**Student:** Why should viscosity determine ammonia's thermal conductivity in a nitride reactor?

**Lecturer:** Take a pure, nonreacting ideal gas in the continuum regime, with all modes at the local temperature $T$. Relate conductivity $k$, viscosity $\mu$, constant-volume heat capacity per unit mass $c_v$, and $R/M$, the gas constant over molar mass. These four quantities have two independent dimensions, leaving two groups: $kM/(\mu R)$ and the reduced internal heat capacity $z=Mc_v/R-3/2$.

**Student:** Dimensions don't fix the function connecting them.

**Lecturer:** Eucken's premise does: $k/\mu$ is the heat capacity with its translational part weighted by $5/2$ and its internal part by $f=1$. Thus

$$k=\frac{\mu R}{M}\left(\frac52\cdot\frac32+z\right)=\mu\left(c_v+\frac{9R}{4M}\right).$$

With $c_p=c_v+R/M$ and $\gamma=c_p/c_v=(2z+5)/(2z+3)$, the Prandtl number is

$$\mathrm{Pr}=\frac{\mu c_p}{k}=1-\frac{5}{4z+15}=\frac{4\gamma}{9\gamma-5}.$$

**Student:** Couldn't enough internal modes make it arbitrarily large?

**Lecturer:** No, it rises monotonically from $2/3$ toward $1$. Geometric series give

$$\mathrm{Pr}\simeq\frac23+\frac{4z}{45}\quad\left(z\ll\tfrac{15}{4}\right),\qquad \mathrm{Pr}\simeq1-\frac{5}{4z}\quad\left(z\gg\tfrac{15}{4}\right).$$

At the crossover, $z=15/4$, internal and translational conduction are equal, $\mathrm{Pr}=5/6$ and $\gamma=25/21$.

**Student:** But I control temperature, not $z$.

**Lecturer:** Model NH₃ as a classical nonlinear rotor with six harmonic vibrations sharing an assumed vibrational temperature $\theta$ = 3000 K. With $x=\theta/T$, Einstein's heat capacity gives

$$z=\frac32+6E,\qquad E=\frac{x^2e^x}{(e^x-1)^2},\qquad \mathrm{Pr}=1-\frac{5}{21+24E}.$$

In the cold limit $E\simeq x^2e^{-x}$, and in the hot limit $E\simeq1-x^2/12$. Keeping rotation classical and expanding,

$$\mathrm{Pr}\simeq\frac{16}{21}+\frac{40}{147}x^2e^{-x}\quad(x\gg1),$$

$$\mathrm{Pr}\simeq\frac89-\frac{2x^2}{405}\quad(x\ll1).$$

The ceiling is $8/9$ because $z$ saturates at $15/2$. The conduction crossover requires $E=3/8$, so $x$ = 3.60, or $T$ = 834 K.

**Student:** And at 1100 K? There $x$ = 2.73, which isn't small.

**Lecturer:** Then use the full expression: $z$ = 4.84, $\gamma$ = 1.158 and Pr = 0.855. The model lies above the crossover, and the hot expansion, 0.852, comes closer than the cold one, 0.894. A molecular mass of 17 amu and an assumed viscosity of 4 × 10⁻⁵ Pa s give the model conductivity $k$ = 0.168 W/(m K). That viscosity cancels from Pr.

Compare the full Prandtl number with its cold and hot expansions as $T$ varies at fixed $\theta$ = 3000 K. The full curve rises through $5/6$ at the conduction crossover, 834 K, and approaches the ceiling $8/9$. The cold expansion follows it only at the lowest temperatures and later overshoots even the ceiling, while the hot one is already the closer of the two at the crossover and joins the full curve from below.

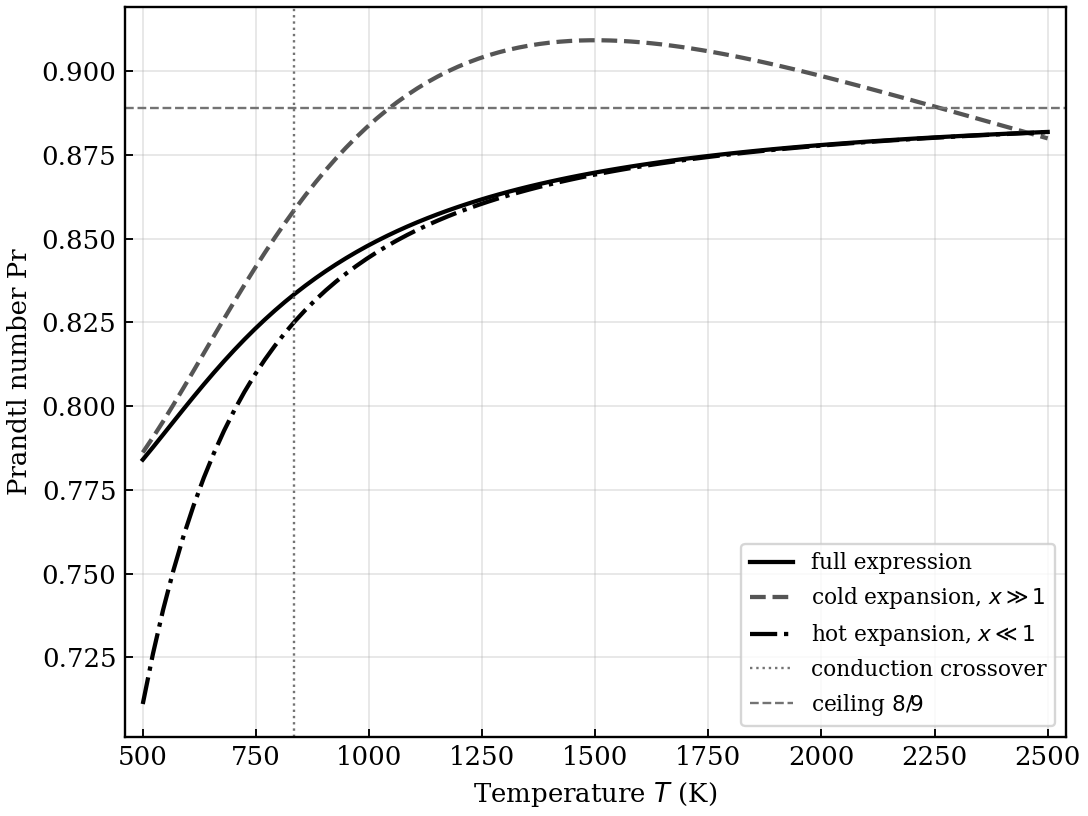

**Student:** I still distrust $f=1$.

**Lecturer:** Release it. If internal energy travels by self-diffusion, with coefficient $D$ at mass density $\rho$, it contributes $\rho DzR/M$ to $k$, so $f=\rho D/\mu$. The ratio of internal to translational conduction becomes $s=4fz/15$, and

$$k=\frac{15\mu R}{4M}(1+s),\qquad \mathrm{Pr}=\frac{P_0}{1+s},\qquad P_0=\frac{4z+10}{15}.$$

For small $s$, $\mathrm{Pr}\simeq P_0(1-s)$; for large $s$, $\mathrm{Pr}\simeq(P_0/s)(1-1/s)$. The crossover is at $f=15/(4z)$, here 0.775.

**Student:** So how much rests on Eucken's choice?

**Lecturer:** At fixed $\mu$ and $z$, the sensitivity $\partial\ln k/\partial\ln f=s/(1+s)$ equals the internal share of conduction, here 0.564 at $f=1$. An assumed $f$ = 1.3 raises the model's $k$ by 16.9 percent and lowers its Prandtl number to 0.731.